**Mean-square separation and exchange forces**

Conventions. Two electrons occupy two orthonormal orbitals a and b. The labels 1 and 2 stand for the positions r₁ and r₂, and x is one Cartesian component of r. For one-particle averages write ⟨x⟩_a = ⟨a|x|a⟩ and ⟨x²⟩_a = ⟨a|x²|a⟩, and write x_ab = ⟨a|x|b⟩. All integrals that appear are assumed to converge. The space functions are

ψ±(1,2) = [a(1)b(2) ± b(1)a(2)]/√2.

The total state of two electrons is antisymmetric, so ψ₊ goes with the spin singlet and ψ₋ with the spin triplets. The product a(1)b(2) describes distinguishable particles and serves as the reference.

**Problem 1. Direct and exchange parts**

Let W(1,2) be a real function of the two positions with W(1,2) = W(2,1). Show that ψ± is normalised and that its average of W is J ± K, where

J = ∫∫ |a(1)|² |b(2)|² W(1,2) d³r₁ d³r₂,
K = ∫∫ a*(1) b*(2) W(1,2) b(1) a(2) d³r₁ d³r₂.

**Solution.** Expanding |ψ±|² gives four terms:

⟨W⟩± = ½[J + J′ ± (K + K′)].

Here J′ contains |b(1)|²|a(2)|², and K′ contains b*(1)a*(2)a(1)b(2). Exchanging the integration variables turns J′ into J, because W is symmetric. The same exchange turns K′ into K. Since K′ is also the complex conjugate of K, K is real. Therefore

⟨W⟩± = J ± K.

For W = 1 the direct part is J = 1 and the exchange part is K = |⟨a|b⟩|² = 0, so ψ± is normalised. The product state a(1)b(2) has the average J.

The exchange part contains the orbitals through the product a*(r)b(r) and its conjugate. If a and b are nonzero in disjoint regions, this product vanishes everywhere. Then K = 0, and the symmetry of the space function does not affect ⟨W⟩.

**Problem 2. The mean-square separation**

Find the average of (x₁ − x₂)² in ψ₊, in ψ₋ and in the product state.

**Solution.** Set W = (x₁ − x₂)² = x₁² + x₂² − 2x₁x₂. Each term factorises into one-particle integrals. The direct part is

J = ⟨x²⟩_a + ⟨x²⟩_b − 2⟨x⟩_a⟨x⟩_b.

The exchange part is

K = ⟨a|x²|b⟩⟨b|a⟩ + ⟨a|b⟩⟨b|x²|a⟩ − 2⟨a|x|b⟩⟨b|x|a⟩.

Orthogonality removes the first two terms, and the third is −2|x_ab|². With Problem 1,

⟨(x₁ − x₂)²⟩± = ⟨x²⟩_a + ⟨x²⟩_b − 2⟨x⟩_a⟨x⟩_b ∓ 2|x_ab|².

The upper sign belongs to the symmetric space function and the lower sign to the antisymmetric one. The product state gives the same expression without the last term.

If x_ab ≠ 0, the particles are closer together in ψ₊ and farther apart in ψ₋ than in the product state, in the mean-square sense. This shift is what the name "exchange force" denotes. It follows from the symmetry of the state, since no interaction between the particles entered the derivation.

**Problem 3. Two oscillator levels**

Evaluate the three mean-square separations for levels 0 and 1 of a one-dimensional harmonic oscillator of mass m and angular frequency ω. Repeat this for levels 0 and 2.

**Solution.** Write x = √(ħ/2mω) (A + A†), with A|n⟩ = √n |n−1⟩. Then

⟨x⟩_n = 0, ⟨x²⟩_n = (n + ½) ħ/(mω), |⟨0|x|1⟩|² = ½ ħ/(mω).

For levels 0 and 1 the direct part is (½ + 3/2) ħ/(mω) = 2ħ/(mω), and the exchange term has magnitude ħ/(mω). In units of ħ/(mω) the results are

- symmetric: 1
- distinguishable: 2
- antisymmetric: 3

For levels 0 and 2 the matrix element ⟨0|x|2⟩ vanishes, because x changes n by one. All three separations then equal (½ + 5/2) ħ/(mω) = 3ħ/(mω).

**Problem 4. Bonding and antibonding orbitals of a double dot**

Model a Si double dot by two equal dots centred at x = −d/2 and x = +d/2. Keep one valley state, common to both dots, and treat the envelope functions as the orbitals. The left envelope is

L(r) = (2πσ²)^(−3/4) exp{−[(x + d/2)² + y² + z²]/(4σ²)},

and R(r) follows from it by x → −x. Thus σ² is the variance of the density L² along each axis. With S = ⟨L|R⟩, the bonding and antibonding orbitals are

g = (L + R)/√[2(1 + S)], u = (L − R)/√[2(1 − S)].

One electron is in g and one in u. Find the mean-square separation along x.

**Solution.** Multiplying the Gaussians gives

L(r)R(r) = S G(r), S = exp[−d²/(8σ²)],

where G is a normalised Gaussian density centred at the origin with variance σ² along each axis. The densities L² and R² each have ⟨x²⟩ = σ² + d²/4, while G has ⟨x²⟩ = σ². Hence

⟨x²⟩_g = [σ² + d²/4 + Sσ²]/(1 + S) = σ² + d²/[4(1 + S)],
⟨x²⟩_u = [σ² + d²/4 − Sσ²]/(1 − S) = σ² + d²/[4(1 − S)].

By reflection symmetry ⟨x⟩_g = ⟨x⟩_u = 0. The product of the two orbitals is

g(r)u(r) = [L²(r) − R²(r)]/[2√(1 − S²)],

so that

x_gu = (−d/2 − d/2)/[2√(1 − S²)] = −d/[2√(1 − S²)].

The direct part is 2σ² + d²/[2(1 − S²)], and 2|x_gu|² = d²/[2(1 − S²)]. Problem 2 now gives

- symmetric (singlet): D₊ = 2σ²
- distinguishable: D₀ = 2σ² + d²/[2(1 − S²)]
- antisymmetric (triplet): D₋ = 2σ² + d²/(1 − S²)

The distance d has dropped out of D₊. Inserting g and u into ψ± shows why:

ψ₊ = [L(1)L(2) − R(1)R(2)]/√[2(1 − S²)],
ψ₋ = [R(1)L(2) − L(1)R(2)]/√[2(1 − S²)].

Each term of ψ₊ puts both electrons into the same dot envelope, and each term of ψ₋ puts them into different ones.

The curve for D₊ is flat, while those for D₀ and D₋ rise as the dots move apart. All three mean-square separations are plotted in units of σ² against d/σ, so no other parameter remains. Towards small d/σ they approach the ratio 1 : 2 : 3 found for oscillator levels 0 and 1 in Problem 3.

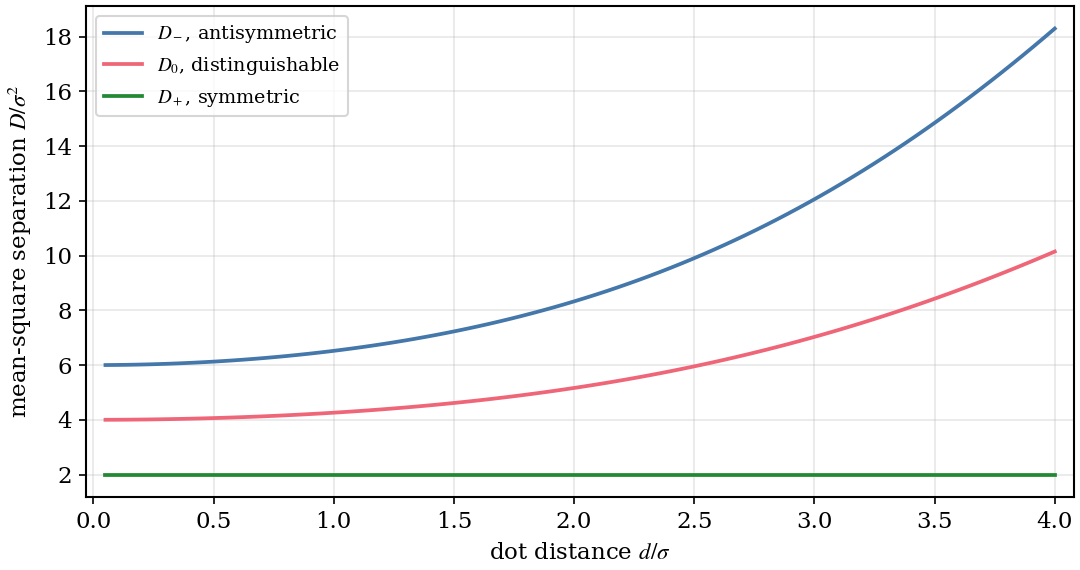

**Problem 5. Lengths and Coulomb splitting in the Si double dot**

Take the assumed model parameters σ = 10 nm and d = 40 nm. Let the electrons interact through W = C/|r₁ − r₂|, with C = e²/(4πε₀ε) and a uniform static dielectric constant ε. For Si use ε = 11.7, the compiled value at 300 K (Ioffe Institute). The one-electron Hamiltonian is spin-independent and symmetric under x → −x. Find the root-mean-square separations along x and the singlet–triplet splitting of the configuration with one electron in g and one in u.

**Solution.** The overlap is S = 0.135. The formulas of Problem 4 give

| Space function | Root-mean-square separation along x (nm) |
|---|---|
| symmetric | 14.1 |
| distinguishable | 31.9 |
| antisymmetric | 42.8 |

For the energy, restrict the two electrons to the orbitals g and u. The configurations g² and u² are even under simultaneous reflection of both electrons, whereas the configuration with one electron in each orbital is odd. The Hamiltonian preserves this parity and the total spin, so it does not mix the singlet ψ₊ with g² or u², nor with the triplets. The one-electron energy is the same in ψ₊ and ψ₋. By Problem 1 their splitting within this two-orbital space is therefore

(E₊ − E₋)/2 = K.

Inserting the product gu from Problem 4 into K gives

K = (U − V)/[2(1 − S²)].

Here U is the Coulomb energy of two densities L² on the same dot, and V is that of L² with R².

To find U and V, note that the relative vector r₁ − r₂ has a Gaussian distribution with variance 2σ² along each axis. Let its centre lie at distance q from the origin. Use

1/r = (2/√π) ∫₀^∞ exp(−r²t²) dt

and average the Gaussian under the integral:

⟨1/r⟩ = (2/√π) ∫₀^∞ (1 + 4σ²t²)^(−3/2) exp[−q²t²/(1 + 4σ²t²)] dt.

The substitution v = t/√(1 + 4σ²t²) has dv = (1 + 4σ²t²)^(−3/2) dt and upper limit 1/(2σ). Hence

⟨1/r⟩ = (2/√π) ∫₀^{1/(2σ)} exp(−q²v²) dv = erf[q/(2σ)]/q.

Setting q = d gives V, and the limit q → 0 gives U:

V = C erf[d/(2σ)]/d, U = C/(σ√π).

For q > 0 the integrand exp(−q²v²) is below 1 for every v > 0, so V < U and K > 0 for every d > 0. The triplet lies below the singlet of the same configuration.

With the stated parameters, U = 6.94 meV and V = 3.06 meV. The splitting is

E₊ − E₋ = (U − V)/(1 − S²) = 3.95 meV.

This is the splitting of the configuration with one electron in g and one in u, within the two-orbital model. The singlet has the smaller mean-square separation along x and the larger Coulomb energy, and both differences come from the exchange part of the same two-particle average.